Dear colleague,

The surface of a flash-heated wafer stays cooler when the light is absorbed over a finite depth than when the same flux is deposited at the surface itself. The problem below puts this difference into a formula and into kelvins, for a model silicon wafer preheated to 1000 K under near-infrared light.

\section*{Problem}

A thick wafer occupies the half-space $x\ge 0$, with $x$ the depth below the illuminated surface. At $t=0$ its temperature is uniform, $T_0=1000\ \mathrm{K}$. From then on the lamp supplies a constant absorbed flux $q$, meaning the power per area that enters the wafer after reflection. The power deposited per volume at depth $x$ is $q\,a\,e^{-ax}$, where $a$ is the absorption coefficient. Heat flows along $x$ alone, no heat leaves through the surface, and the material parameters are constant. The data are:

\begin{itemize}
\item absorbed flux $q=100\ \mathrm{W/mm^2}$ and pulse duration $t_p=1\ \mathrm{ms}$, both given;
\item assumed thermal conductivity $k=30\ \mathrm{W/(m\,K)}$;
\item assumed heat capacity per volume $C=2.1\ \mathrm{J/(cm^3\,K)}$;
\item assumed absorption coefficient $a=200\ \mathrm{cm^{-1}}$.
\end{itemize}

The temperatures found below are those of this model.

(a) Derive the surface temperature rise as a function of time.

(b) Find the surface temperature at the end of the pulse, and the deficit relative to a wafer that receives the same flux at $x=0$.

(c) Follow the deficit during the pulse and find its long-time limit.

(d) The rise of the surface-heated wafer at $t_p$ is to be reached in spite of the finite absorption depth. Find the flux that does this at unchanged duration, and the duration that does it at unchanged flux. Which choice takes less absorbed energy?

\section*{Solution}

\subsection*{(a) The surface temperature}

Let $\theta=T-T_0$ be the temperature rise and $D=k/C$ the diffusivity. For absorption in depth, the rise $\theta_V$ obeys
\begin{equation}
C\,\frac{\partial\theta_V}{\partial t}=k\,\frac{\partial^2\theta_V}{\partial x^2}+q\,a\,e^{-ax},
\qquad \left.\frac{\partial\theta_V}{\partial x}\right|_{x=0}=0 .
\label{eq:volume}
\end{equation}
For surface heating, the rise $\theta_S$ obeys
\begin{equation}
C\,\frac{\partial\theta_S}{\partial t}=k\,\frac{\partial^2\theta_S}{\partial x^2},
\qquad -k\left.\frac{\partial\theta_S}{\partial x}\right|_{x=0}=q .
\label{eq:surface}
\end{equation}
Both start from zero and vanish deep in the wafer.

One tool serves for both. If a half-space with an insulated surface starts with the profile $f(x)$, reflecting $f$ evenly about $x=0$ turns the problem into free diffusion on the full line. The two halves contribute equally at the surface, so the surface value at time $t$ is
\begin{equation}
\int_0^\infty f(x)\,\frac{e^{-x^2/(4Dt)}}{\sqrt{\pi D t}}\,dx .
\label{eq:kernel}
\end{equation}

\textbf{Surface heating.} During $dt'$ the energy $q\,dt'$ per area arrives at $x=0$. By (\ref{eq:kernel}) it contributes $(q\,dt'/C)/\sqrt{\pi D(t-t')}$ to the surface rise at time $t$. The sum of these contributions is
\begin{equation}
\theta_S(0,t)=\frac{q}{C}\int_0^t\frac{dt'}{\sqrt{\pi D(t-t')}}
=\frac{2q}{k}\sqrt{\frac{Dt}{\pi}} .
\label{eq:thetaS}
\end{equation}

\textbf{The difference.} Define $\varphi=\theta_S-\theta_V$. Subtracting (\ref{eq:volume}) from (\ref{eq:surface}) gives
\begin{equation}
C\,\frac{\partial\varphi}{\partial t}=k\,\frac{\partial^2\varphi}{\partial x^2}-q\,a\,e^{-ax},
\qquad -k\left.\frac{\partial\varphi}{\partial x}\right|_{x=0}=q .
\end{equation}
This has the steady solution $\varphi_\infty(x)=(q/ak)\,e^{-ax}$: its second derivative times $k$ is $q\,a\,e^{-ax}$, and its slope at the surface is $-q/k$.

Now write $\varphi=\varphi_\infty+\psi$. The remainder $\psi$ obeys the diffusion equation without a source and with an insulated surface. Since $\varphi=0$ at $t=0$, it starts from $\psi(x,0)=-(q/ak)\,e^{-ax}$. Its surface value follows from (\ref{eq:kernel}) after completing the square,
\begin{equation}
\frac{x^2}{4Dt}+ax=\left(\frac{x}{2\sqrt{Dt}}+a\sqrt{Dt}\right)^2-a^2Dt ,
\end{equation}
and taking the bracket as the new variable:
\begin{equation}
\psi(0,t)=-\frac{q}{ak}\,F(u),\qquad
F(u)=e^{u^2}\,\mathrm{erfc}(u),\qquad u=a\sqrt{Dt} .
\end{equation}
The deficit at the surface is therefore
\begin{equation}
\delta(t)=\varphi(0,t)=\frac{q}{ak}\left[1-e^{a^2Dt}\,\mathrm{erfc}\!\left(a\sqrt{Dt}\right)\right],
\label{eq:deficit}
\end{equation}
and $\theta_V=\theta_S-\delta$ gives the surface rise
\begin{equation}
\theta_V(0,t)=\frac{q}{k}\left\{2\sqrt{\frac{Dt}{\pi}}
-\frac{1}{a}\left[1-e^{a^2Dt}\,\mathrm{erfc}\!\left(a\sqrt{Dt}\right)\right]\right\}.
\label{eq:result}
\end{equation}

\textbf{The heating rate.} From $F'(u)=2uF(u)-2/\sqrt{\pi}$ and $du/dt=a^2D/(2u)$, the time derivative of (\ref{eq:result}) is
\begin{equation}
\frac{d\theta_V(0,t)}{dt}=\frac{q\,a}{C}\,F\!\left(a\sqrt{Dt}\right).
\label{eq:rate}
\end{equation}
At $t=0$, where $F=1$, this is the power density at the surface divided by the heat capacity per volume, as (\ref{eq:volume}) requires for a uniform starting temperature.

\subsection*{(b) The end of the pulse}

The diffusivity is
\begin{equation}
D=\frac{k}{C}=\frac{30\ \mathrm{W/(m\,K)}}{2.1\ \mathrm{J/(cm^3\,K)}}=14.3\ \mathrm{mm^2/s} .
\end{equation}
Two lengths compete: the absorption depth $1/a=50\ \mu\mathrm{m}$ and the diffusion length $\sqrt{Dt_p}=120\ \mu\mathrm{m}$. Their ratio and the function $F$ are
\begin{equation}
u_p=a\sqrt{Dt_p}=2.39,\qquad F(u_p)=0.219 .
\end{equation}
The flux sets the temperature gradient $q/k=3.33\ \mathrm{K}/\mu\mathrm{m}$. Multiplied by the absorption depth, it gives the temperature scale of the deficit,
\begin{equation}
\frac{q}{ak}=166.7\ \mathrm{K} .
\end{equation}
Equations (\ref{eq:thetaS}) and (\ref{eq:deficit}) then yield
\begin{equation}
\theta_S(0,t_p)=449.6\ \mathrm{K},\qquad
\delta(t_p)=130.1\ \mathrm{K} .
\end{equation}
Their difference is the rise $\theta_V(0,t_p)=319.4\ \mathrm{K}$, and the surface ends the pulse at
\begin{equation}
T(0,t_p)=T_0+\theta_V(0,t_p)=1319.4\ \mathrm{K} .
\end{equation}
A calculation with surface heating would have put it at 1449.6 K.

\subsection*{(c) How the deficit develops}

Substituting $y=u+s$ in the integral for $\mathrm{erfc}(u)$ gives
\begin{equation}
F(u)=\frac{2}{\sqrt{\pi}}\int_0^\infty e^{-s^2-2us}\,ds .
\label{eq:Fint}
\end{equation}
The integrand falls as $u$ grows, so $F$ decreases from $F(0)=1$. Replacing $e^{-s^2}$ by its upper bound 1 gives
\begin{equation}
0<F(u)<\frac{1}{\sqrt{\pi}\,u}\qquad (u>0) .
\end{equation}
Hence $F\to0$ at long times, and the deficit rises monotonically towards
\begin{equation}
\delta(\infty)=\frac{q}{ak} .
\end{equation}
This is the surface value of the steady difference $\varphi_\infty$. The limit belongs to the half-space under continued illumination.

Surface heating and absorption in depth are compared in the figure through their surface rises $\theta_S$ and $\theta_V$, plotted with the deficit $\delta$ against $a\sqrt{Dt}$ for $q=100\ \mathrm{W/mm^2}$, $k=30\ \mathrm{W/(m\,K)}$, $C=2.1\ \mathrm{J/(cm^3\,K)}$ and $a=200\ \mathrm{cm^{-1}}$. On this axis, which is proportional to $\sqrt{t}$, $\theta_S$ is a straight line, while $\theta_V$ starts flat and then climbs below it. The gap between them is $\delta$, which rises ever more slowly towards $q/(ak)$ and is still short of it at the end of the pulse.

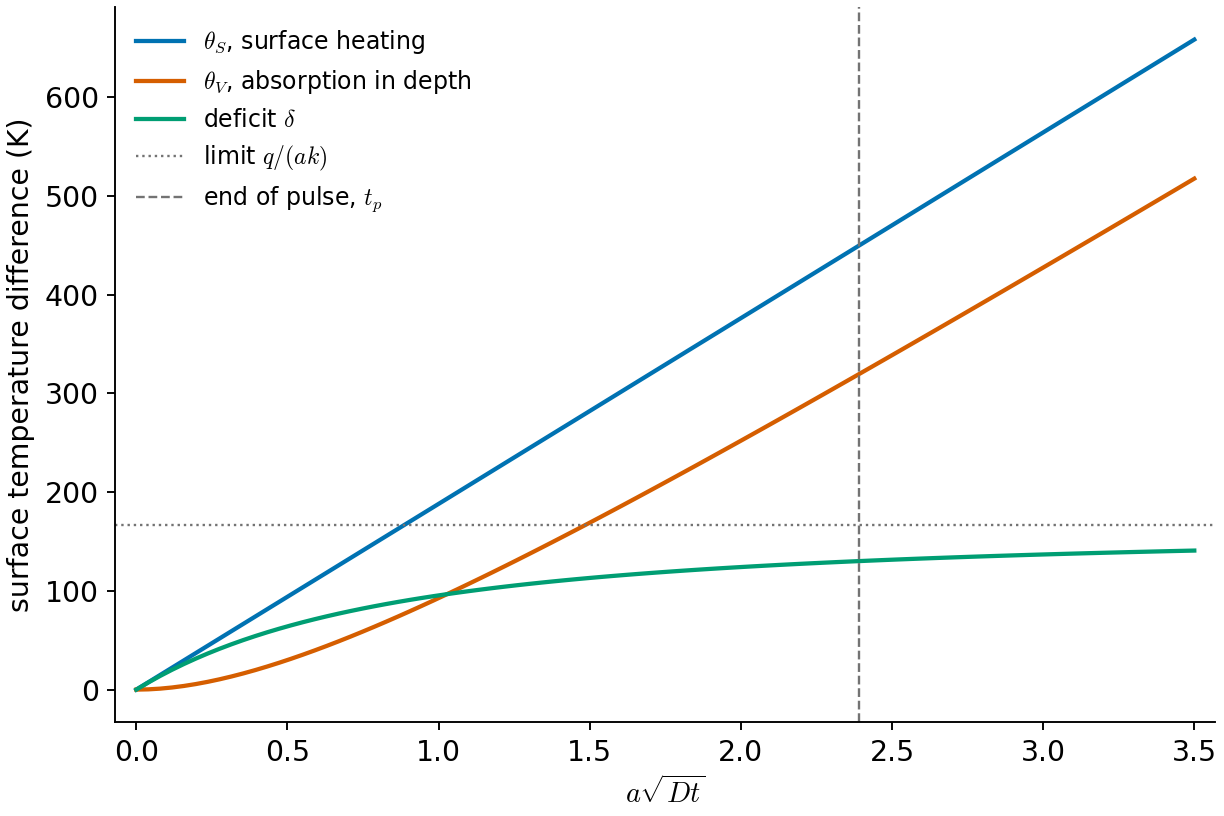

For the present wafer the surface values during the pulse are:

\begin{center}
\begin{tabular}{ccccc}
$t$ (ms) & $a\sqrt{Dt}$ & $\theta_S$ (K) & $\theta_V$ (K) & $\delta$ (K)\\
\hline
0.1 & 0.756 & 142.2 & 59.6 & 82.5\\
0.3 & 1.31 & 246.2 & 138.9 & 107.4\\
1 & 2.39 & 449.6 & 319.4 & 130.1
\end{tabular}
\end{center}

The deficit grows in kelvins while its share of $\theta_S$ shrinks, from 58.1 \% in the first row to 28.9 \% in the last. At the end of the pulse it has reached 78.1 \% of its limit. Using $q/(ak)$ in place of (\ref{eq:deficit}) would therefore overcorrect the surface temperature by
\begin{equation}
\frac{q}{ak}\,F(u_p)=36.5\ \mathrm{K} .
\end{equation}

The heating rate (\ref{eq:rate}) shows the same development. It starts at $qa/C=952\ \mathrm{K/ms}$ and has fallen to 209 K/ms at $t_p$.

\subsection*{(d) Recovering the missing rise}

The target is $\theta_S(0,t_p)=449.6\ \mathrm{K}$, calculated with the original flux.

\textbf{More flux, same duration.} The rise (\ref{eq:result}) is proportional to $q$, so the required flux is
\begin{equation}
q'=q\,\frac{\theta_S(0,t_p)}{\theta_V(0,t_p)}=141\ \mathrm{W/mm^2} .
\end{equation}

\textbf{Same flux, longer pulse.} Let the new duration be $t^*$ and $u^*=a\sqrt{Dt^*}$. Dividing the condition $\theta_V(0,t^*)=\theta_S(0,t_p)$ by $q/(ak)$ gives
\begin{equation}
\frac{2u^*}{\sqrt{\pi}}-1+F(u^*)=\frac{2u_p}{\sqrt{\pi}} .
\label{eq:ustar}
\end{equation}
The left side has the derivative $2u^*F(u^*)>0$, so there is one root. Because $0<F<1$, it lies between $u_p$ and $u_p+\sqrt{\pi}/2$. Numerically,
\begin{equation}
u^*=3.12,\qquad t^*=\frac{(u^*)^2}{a^2D}=1.71\ \mathrm{ms} .
\end{equation}

\textbf{Energy.} The absorbed energies per area are
\begin{equation}
q'\,t_p=14.1\ \mathrm{J/cm^2},\qquad
q\,t^*=17.1\ \mathrm{J/cm^2} ,
\end{equation}
against $q\,t_p=10\ \mathrm{J/cm^2}$ for the original pulse. The brighter pulse takes less energy than the longer one.

The order does not depend on the numbers chosen. By (\ref{eq:rate}) the heating rate decreases with time, so the average rate $\theta_V(0,t)/t$ decreases too. Since $t^*>t_p$,
\begin{equation}
\frac{\theta_V(0,t^*)}{t^*}<\frac{\theta_V(0,t_p)}{t_p}
\quad\Longrightarrow\quad
\frac{t^*}{t_p}>\frac{\theta_V(0,t^*)}{\theta_V(0,t_p)}=\frac{q'}{q} ,
\end{equation}
which is $q\,t^*>q'\,t_p$. Within the stated premises, raising the flux is the more economical way to make up for the absorption depth.

With kind regards,

your colleague in theory